# Reading a film's energy barrier from its walls

Some crystals are electrically lopsided: their charges sit slightly off-centre, all in the same direction. The strength of this displacement is called the polarization, $P$. In a thin film of such a material, hafnia for example, one region may point one way and its neighbour the opposite way. Between them lies a wall, a few nanometres across or less, where $P$ passes through zero and changes sign.

A wall is described by its width and its energy per area. A different question concerns the film as a whole: how much energy per volume would it take to drive all of it through $P=0$ at once? One quantity belongs to a thin boundary, the other to the bulk. Somewhere inside the wall every intermediate value of $P$ occurs. If $P$ alone fixes the state of the material, these are the same states that the whole film would pass through, and the wall can reveal their cost.

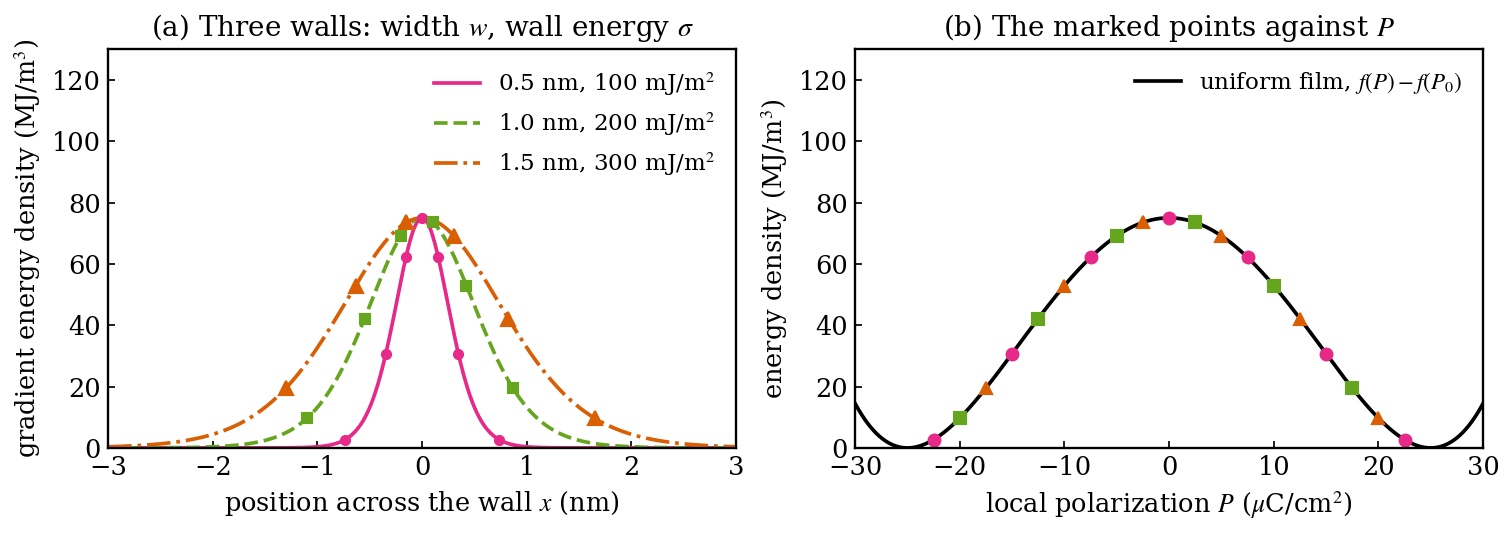

The figure shows three walls in a simple model built on that condition. Each slice of a wall pays twice: once for having the wrong polarization, and once for differing from its neighbours. Panel (a) shows only the second cost.

Now imagine a slice across which $P$ changes by a fixed small step. Make the slice thicker, and more material has the wrong polarization, so the first cost rises in proportion. The change also becomes gentler, so the second cost falls in inverse proportion. The total is lowest when the two are equal. A wall free to settle strikes this balance in every slice.

The cost of change therefore reveals the cost of wrong polarization, point by point. Find the green square and the orange triangle just above 50 in panel (a). They lie on opposite sides of the wall's middle, at different distances from it. In panel (b), where position has been replaced by polarization, they sit at equal distances from zero. The other markers fall into line too, and the line they follow is the black curve: the energy of a film with the same polarization everywhere. Its central hill is the barrier.

You can check the accounts on the magenta curve. At half its height it is about 0.6 nm wide. Multiply that by the peak height you read from the axis, and double the result to include the other cost. You should get about 90 mJ/m². The legend gives 100; a rectangle is only a rough stand-in for the area under a bell-shaped curve.

For this model the exact link is short:

$$U=\frac{3\sigma}{8w}$$

Here $U$ is the barrier per volume, $\sigma$ the wall energy per area, and $w$ the distance from the wall's middle at which the polarization has reached 76% of its full value. Divide $\sigma$ by $w$ for each entry in the legend: the answer is the same all three times. That is why the three curves share a summit.

So a costly wall need not mean a high barrier. The orange wall has three times the energy of the magenta one, yet both belong to films that are equally hard to reverse as a whole. What separates them is stiffness, the material's resistance to a polarization that varies from place to place. Orange changes three times more gently, which alone would cut the cost of change to a ninth. Its stiffness is nine times greater, and the peak height is restored.

The balance between the two costs holds for other smooth energy curves as well, but the factor $3/8$ belongs to the particular shape in panel (b). In hafnia, other atomic shifts can accompany the reversal, and they may differ between a wall and a whole film; wall data alone then do not fix the barrier. The argument also treats the material as continuous. The magenta wall strains that assumption, since its $w$ is about one crystal spacing; a version of the model built from separate layers 0.5 nm apart puts its barrier about 9% lower. Many calculated walls in hafnia are sharper still, and for those the formula should not be used.

Nor does a real film have to climb this hill all at once. It can begin with a small reversed patch, and the patch grows by moving its walls. The barrier $U$ is the price of turning everything together. Where the model applies, that price can be worked out from a wall in a film that never makes the journey.